\section*{Departure from recombination equilibrium in the critical crystal}

\textbf{Lecturer.} Take a crystal growing steadily at speed $v$. Let $z$ be the distance from the melt interface into the crystal, so that in the frame of the interface the lattice moves towards $+z$. Self-interstitials have concentration $C_I$ and vacancies $C_V$. They drift with the lattice, diffuse along $z$ and annihilate in pairs. The model has no other sink or source.

\textbf{Student.} Which quantities are held constant?

\textbf{Lecturer.} The diffusivities $D_I$ and $D_V$ and the recombination constant $k_r$. The temperature profile is a premise too:
\begin{equation}
\frac1T=\frac1{T_m}+\frac{Gz}{T_m^2}.
\end{equation}
Differentiation at $z=0$ gives $dT/dz=-G$, so $G>0$ is the magnitude of the gradient at the interface. Finally, both defects have the same formation energy $E$ and temperature-independent prefactors. With $C_{Im}$ and $C_{Vm}$ for the equilibrium concentrations at the melting point $T_m$,
\begin{equation}
C_{Ie}(z)=C_{Im}\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_m}\right)\right]=C_{Im}e^{-z/l},
\qquad l=\frac{k_BT_m^2}{EG},
\end{equation}
and likewise $C_{Ve}(z)=C_{Vm}e^{-z/l}$.

\textbf{Student.} And the balance equations?

\textbf{Lecturer.} The flux of each species towards $+z$ is $vC-D\,C'$, where a prime means $d/dz$. In steady state its divergence equals minus the net recombination rate $R$ per volume. Hence
\begin{align}
D_VC_V''-vC_V'&=R,\\
D_IC_I''-vC_I'&=R,\\
R&=k_r\left(C_IC_V-C_{Ie}C_{Ve}\right).
\end{align}
The last line is mass action, with thermal pair generation fixed by the requirement that $R$ vanish in equilibrium.

\subsection*{The critical ratio}

\textbf{Student.} What makes a crystal critical?

\textbf{Lecturer.} Subtract the two balances. Recombination cancels, and one integration gives a constant net flux:
\begin{equation}
J=v(C_V-C_I)-D_VC_V'+D_IC_I'=\text{const}.
\end{equation}
Now ask when both species can follow their equilibrium profiles. Inserting these profiles gives
\begin{equation}
J=e^{-z/l}\left[v(C_{Vm}-C_{Im})+\frac{D_VC_{Vm}-D_IC_{Im}}{l}\right].
\end{equation}
The right side is independent of $z$ only if the bracket is zero. That condition defines the critical speed:
\begin{equation}
v=\frac{D_IC_{Im}-D_VC_{Vm}}{l\,(C_{Vm}-C_{Im})},
\qquad
\frac vG=\frac{E}{k_BT_m^2}\,\frac{D_IC_{Im}-D_VC_{Vm}}{C_{Vm}-C_{Im}}.
\end{equation}
I take $C_{Vm}>C_{Im}$ and $D_IC_{Im}>D_VC_{Vm}$, which makes $v$ positive. The second form follows from the first by inserting $l$, and it contains no $G$ on the right.

Rearranged and divided by $l$, the same condition reads
\begin{equation}
\left(\frac vl+\frac{D_I}{l^2}\right)C_{Im}
=\left(\frac vl+\frac{D_V}{l^2}\right)C_{Vm}.
\end{equation}
We shall need it in this form.

\subsection*{Why equilibrium cannot be exact}

\textbf{Student.} Then we are finished. Both species sit at equilibrium, so $C_IC_V=C_{Ie}C_{Ve}$ and the excess is zero.

\textbf{Lecturer.} Test that against the vacancy balance, not just against the difference of the balances. For $C_V=C_{Ve}$ we have $C_V'=-C_{Ve}/l$ and $C_V''=C_{Ve}/l^2$, so
\begin{equation}
D_VC_{Ve}''-vC_{Ve}'=AC_{Ve},\qquad A=\frac vl+\frac{D_V}{l^2}.
\end{equation}
The left side of the balance is positive. Recombination must therefore run at the rate $AC_{Ve}$, while your product gives $R=0$.

\textbf{Student.} But with infinite $k_r$ the equilibrium profiles were supposed to be a solution.

\textbf{Lecturer.} They are the limit of one. The rate is $k_r$ times the excess of the product. As $k_r$ grows, the excess can shrink as $1/k_r$ while the rate stays finite.

\textbf{Student.} How do I know that the rate has the right sign and size?

\textbf{Lecturer.} Count vacancies. Integrated over the crystal, the rate is
\begin{equation}
\int_0^\infty AC_{Vm}e^{-z/l}\,dz=AlC_{Vm}=vC_{Vm}+\frac{D_VC_{Vm}}l .
\end{equation}
The right side is the vacancy flux entering at $z=0$: drift plus diffusion down the equilibrium profile. Every vacancy that enters is annihilated, as it must be when the profile falls to zero.

\subsection*{The fractional excess}

\textbf{Lecturer.} Define the fractional excess
\begin{equation}
\delta=\frac{C_IC_V}{C_{Ie}C_{Ve}}-1=\frac{R}{k_rC_{Ie}C_{Ve}}.
\end{equation}
Inserting the rate $R=AC_{Ve}$ gives
\begin{equation}
\delta\simeq\frac{A}{k_rC_{Ie}(z)}
=\frac{v/l+D_V/l^2}{k_rC_{Im}}\,e^{z/l}.
\end{equation}

\textbf{Student.} Which interstitial concentration belongs in the denominator?

\textbf{Lecturer.} With the exponential written out, the value at the melting point, $C_{Im}$. With the local value $C_{Ie}(z)$ the exponential is already inside it. Using both would count the cooling twice.

\textbf{Student.} The formula pairs $D_V$ with $C_{Im}$. Would the interstitial balance give another answer?

\textbf{Lecturer.} It gives
\begin{equation}
\delta\simeq\frac{v/l+D_I/l^2}{k_rC_{Vm}}\,e^{z/l},
\end{equation}
and the critical condition in its rearranged form makes the two prefactors equal.

\textbf{Student.} I still object. You computed the departure from equilibrium by inserting equilibrium into the left side.

\textbf{Lecturer.} Then keep the departures. Define the small number
\begin{equation}
\varepsilon=\frac{A}{k_rC_{Im}}
\end{equation}
and write, without approximation,
\begin{equation}
C_I=C_{Im}\left(e^{-z/l}+\varepsilon f\right),\qquad
C_V=C_{Vm}\left(e^{-z/l}+\varepsilon g\right).
\end{equation}
Here $f(z)$ and $g(z)$ are unknown. The rate becomes
\begin{equation}
R=k_rC_{Im}C_{Vm}\,\varepsilon\left[e^{-z/l}(f+g)+\varepsilon fg\right].
\end{equation}
Insert this into both balances, use the critical condition in the interstitial one, and divide by $\varepsilon k_rC_{Im}C_{Vm}$:
\begin{align}
e^{-z/l}+\frac{D_Vg''-vg'}{k_rC_{Im}}&=e^{-z/l}(f+g)+\varepsilon fg,\\
e^{-z/l}+\frac{D_If''-vf'}{k_rC_{Vm}}&=e^{-z/l}(f+g)+\varepsilon fg.
\end{align}
From the definition of $\delta$, the common right side equals $\delta e^{-2z/l}/\varepsilon$. The first line therefore yields
\begin{equation}
\delta=\varepsilon e^{z/l}\left[1+e^{z/l}\,\frac{D_Vg''-vg'}{k_rC_{Im}}\right].
\end{equation}
If $g'$ and $g''$ stay bounded at a fixed depth as $k_r\to\infty$, the second term in the bracket vanishes as $1/k_r$. Then $\delta/\varepsilon\to e^{z/l}$, which is the formula.

\textbf{Student.} \emph{If} they stay bounded. Does a solution with that property exist?

\textbf{Lecturer.} Look at the pair of equations for $f$ and $g$ and try $f=1$, $g=0$. All derivatives vanish, the product $fg$ vanishes, and both lines reduce to $e^{-z/l}=e^{-z/l}$. So
\begin{equation}
C_I=C_{Ie}(z)+\varepsilon C_{Im},\qquad C_V=C_{Ve}(z)
\end{equation}
solves the full nonlinear balances, and for it
\begin{equation}
\delta=\varepsilon e^{z/l}
\end{equation}
holds at every depth and for every positive $k_r$.

\textbf{Student.} Its net flux cannot be zero, since there are interstitials left over.

\textbf{Lecturer.} Correct. Inserting the solution in $J$ leaves $J=-v\varepsilon C_{Im}$: the surplus $\varepsilon C_{Im}$ is carried along by the lattice. It vanishes as $1/k_r$, so the definition of the critical speed through the equilibrium profiles is recovered in the limit.

\subsection*{An interface held at equilibrium}

\textbf{Student.} That solution has $\delta=\varepsilon$ at $z=0$. Suppose I insist that both species have their equilibrium values at the interface. Then $\delta(0)=0$, and your formula is wrong there.

\textbf{Lecturer.} It is then replaced within a thin layer. You require $f(0)=g(0)=0$. Consider a length $\lambda$ that shrinks as $k_r^{-1/2}$. On this length the terms $D_Vg''/(k_rC_{Im})$ and $D_If''/(k_rC_{Vm})$ keep their size as $k_r\to\infty$. The drift terms shrink as $k_r^{-1/2}$, $\varepsilon fg$ shrinks as $1/k_r$, and $e^{-z/l}$ tends to 1. To leading order, with $s=f+g$,
\begin{equation}
g''=\frac{k_rC_{Im}}{D_V}(s-1),\qquad
f''=\frac{k_rC_{Vm}}{D_I}(s-1).
\end{equation}
Adding them gives
\begin{equation}
s''=\frac{s-1}{\lambda^2},\qquad
\frac1{\lambda^2}=k_r\left(\frac{C_{Im}}{D_V}+\frac{C_{Vm}}{D_I}\right).
\end{equation}
The solution that starts at $s(0)=0$ and stays bounded on leaving the layer is $s=1-e^{-z/\lambda}$. In the layer, therefore,
\begin{equation}
\delta\simeq\varepsilon\left(1-e^{-z/\lambda}\right).
\end{equation}

\textbf{Student.} And what do $f$ and $g$ do separately when they leave it?

\textbf{Lecturer.} Integrate their equations twice. A term linear in $z/\lambda$ is excluded, because outside the layer $f$ and $g$ are required to vary on the length $l$, so their slope per $\lambda$ tends to zero. This leaves
\begin{equation}
f=\frac{D_VC_{Vm}}{D_IC_{Im}+D_VC_{Vm}}\left(1-e^{-z/\lambda}\right),\qquad
g=\frac{D_IC_{Im}}{D_IC_{Im}+D_VC_{Vm}}\left(1-e^{-z/\lambda}\right).
\end{equation}
Beyond the layer both are constants with sum 1. Inserted in the full equations for $f$ and $g$, these constants leave a single unbalanced term, $\varepsilon fg$, beside $e^{-z/l}$. Since $f+g=1$ implies $fg\le1/4$, the ratio of the two is at most $\varepsilon e^{z/l}/4$. At a fixed depth it vanishes as $k_r\to\infty$, and $\delta\simeq\varepsilon e^{z/l}$ is the leading result there as well.

\subsection*{The depth of departure}

\textbf{Student.} So where does local equilibrium fail?

\textbf{Lecturer.} Choose a tolerance $\eta>\varepsilon$ for the fractional excess. Setting $\varepsilon e^{z/l}=\eta$ and taking the logarithm gives
\begin{equation}
z_\eta=l\ln\frac{\eta}{\varepsilon}
=l\ln\left[\frac{\eta\,k_rC_{Im}}{v/l+D_V/l^2}\right].
\end{equation}
For the closed solution $f=1$, $g=0$ the excess rises monotonically with $z$, so the tolerance is exceeded everywhere beyond $z_\eta$.

\textbf{Student.} Could a large enough $k_r$ push the failure out of the crystal?

\textbf{Lecturer.} Out of a crystal of given length, yes, but the price is exponential. At fixed values of the other parameters,
\begin{equation}
\frac{dz_\eta}{d\ln k_r}=l .
\end{equation}
Each factor of ten in $k_r$ buys the same added depth, $l\ln10$. The reason is visible in $\delta=A/(k_rC_{Ie})$: the partners available to a vacancy thin out exponentially, while the rate per vacancy that the profile demands, $A$, stays fixed.

\subsection*{A float-zone illustration}

\textbf{Student.} Put numbers in, for float-zone growth.

\textbf{Lecturer.} The gradient is $G=$ 10 K/mm. Everything else describes a model crystal, not measured silicon. I assume these parameters:
\begin{itemize}
\item melting temperature $T_m=$ 1700 K and formation energy $E=$ 4 eV;
\item diffusivities $D_I=$ 5 × 10⁻⁴ cm$^2$/s and $D_V=$ 4 × 10⁻⁵ cm$^2$/s;
\item melting-point concentrations $C_{Im}=$ 6 × 10¹⁴ cm$^{-3}$ and $C_{Vm}=$ 8 × 10¹⁴ cm$^{-3}$;
\item recombination constant $k_r=$ 10⁻¹³ cm$^3$/s.
\end{itemize}
The decay length is $l=$ 6.23 mm. The critical speed is $v=$ 0.0215 mm/s, which corresponds to $v/G=$ 0.00215 mm$^2$/(K s).

\textbf{Student.} Next comes the rate per vacancy.

\textbf{Lecturer.} Drift contributes $v/l=$ 0.00346 s$^{-1}$ and diffusion $D_V/l^2=$ 1.03 × 10⁻⁴ s$^{-1}$. Their sum is $A=$ 0.00356 s$^{-1}$. Division by $k_rC_{Im}=$ 60 s$^{-1}$ gives $\varepsilon=$ 5.93 × 10⁻⁵.

\textbf{Student.} And the depth, for a tolerance of $\eta=$ 0.1?

\textbf{Lecturer.} For the closed solution,
\begin{equation}
z_\eta=l\ln(\eta/\varepsilon),
\end{equation}
which is 46.3 mm. The temperature profile puts this plane at 1340 K. With $k_r$ ten times larger the depth becomes 60.6 mm, an increase of 14.3 mm.

Two parallel straight lines show the excess $\delta$ of the closed solution rising with depth on a logarithmic scale, one for $k_r=$ 10⁻¹³ cm$^3$/s and one for ten times that value, with $G=$ 10 K/mm and the other listed parameters held fixed. The larger $k_r$ lowers the line by a factor of ten but leaves its slope unchanged, so the crossing with the tolerance $\eta=$ 0.1 only moves deeper by $l\ln10$.

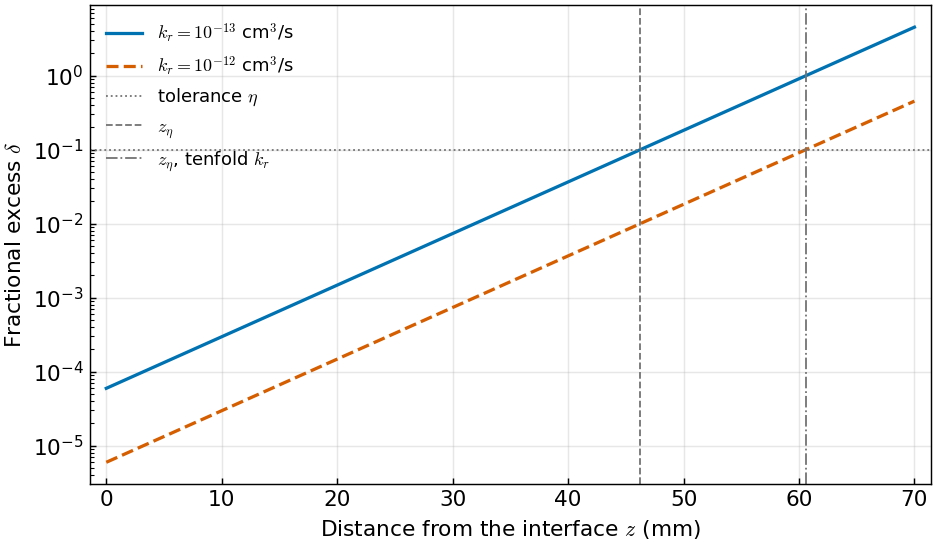

\textbf{Student.} If I hold the interface at equilibrium instead, how thick is the layer?

\textbf{Lecturer.} In this model $\lambda=$ 0.00776 mm, less than a hundredth of $l$. The excess first builds up to about $\varepsilon$ across that layer and then grows as $e^{z/l}$. For the assumed parameters, the critical crystal thus keeps the product $C_IC_V$ within the chosen tolerance down to 46.3 mm from the interface, and the closed solution exceeds it at every greater depth.